# One ripple in a gas under compression

Take a uniform gas of non-interacting electrons and give its density a faint ripple of fixed wavevector $q$. The curvature $K(q)$ measures the kinetic energy the ripple costs. We follow this ripple as the gas is compressed from left to right. Three approximate functionals add a nonlocal correction to a local term and a gradient term. Each correction is tuned at density $n_0$, then kept while the actual density $n_1$ changes. The unit of $K$ contains the Fermi wavevector $k_F$ at $n_1$.

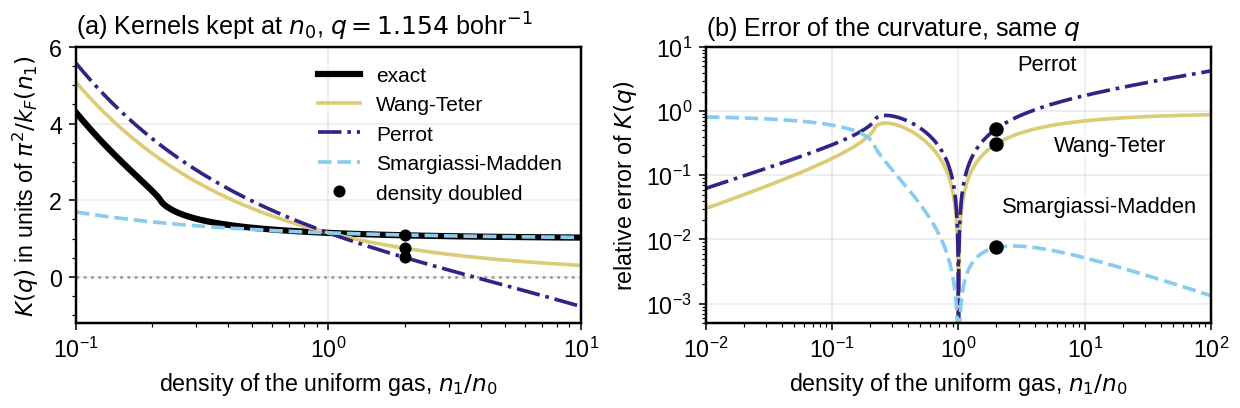

**Panel (b), left edge: very dilute.** Here the exact cost is almost all gradient term. At $n_0$, the correction cancels 0.93 of a gradient term of 1.08. In Smargiassi-Madden both scale as $n_1^{-2/3}$ in the plotted unit, so 86% stays cancelled at every density. The light blue curve is levelling off towards that fraction.

**Panel (a), the bend in the black curve.** The ripple's wavevector now equals the diameter of the Fermi sphere, so $k_F=q/2=0.577$ bohr⁻¹. Since $k_F\propto n^{1/3}$, divide by the cube root of the density ratio at the bend. You get $k_F$ at $n_0$: just under 1 bohr⁻¹.

**Panel (a), where all four curves meet.** This is the tuning density. The agreement is built in; the different slopes through the point are not.

**Panel (a), middle dot.** The density has doubled. The gradient term has dropped from 1.08 to 0.68, but Wang-Teter still subtracts 0.93: $1+0.68-0.93=0.75$. The ripple has become too cheap. Smargiassi-Madden's correction shrinks along with the gradient term, and its dot sits on the black curve.

**Panel (a), dark blue curve at the dotted line.** In absolute units, Perrot's correction subtracts the same stiffness at every density. The local and gradient terms weaken with compression until they merely balance it, and the ripple costs nothing. Read off the density, then find it in panel (b): Perrot's error passes $10^0$ there, because all the stiffness is missing. Compress further and rippling lowers the model's energy, so its uniform gas is unstable. The exact gas stays stiff throughout.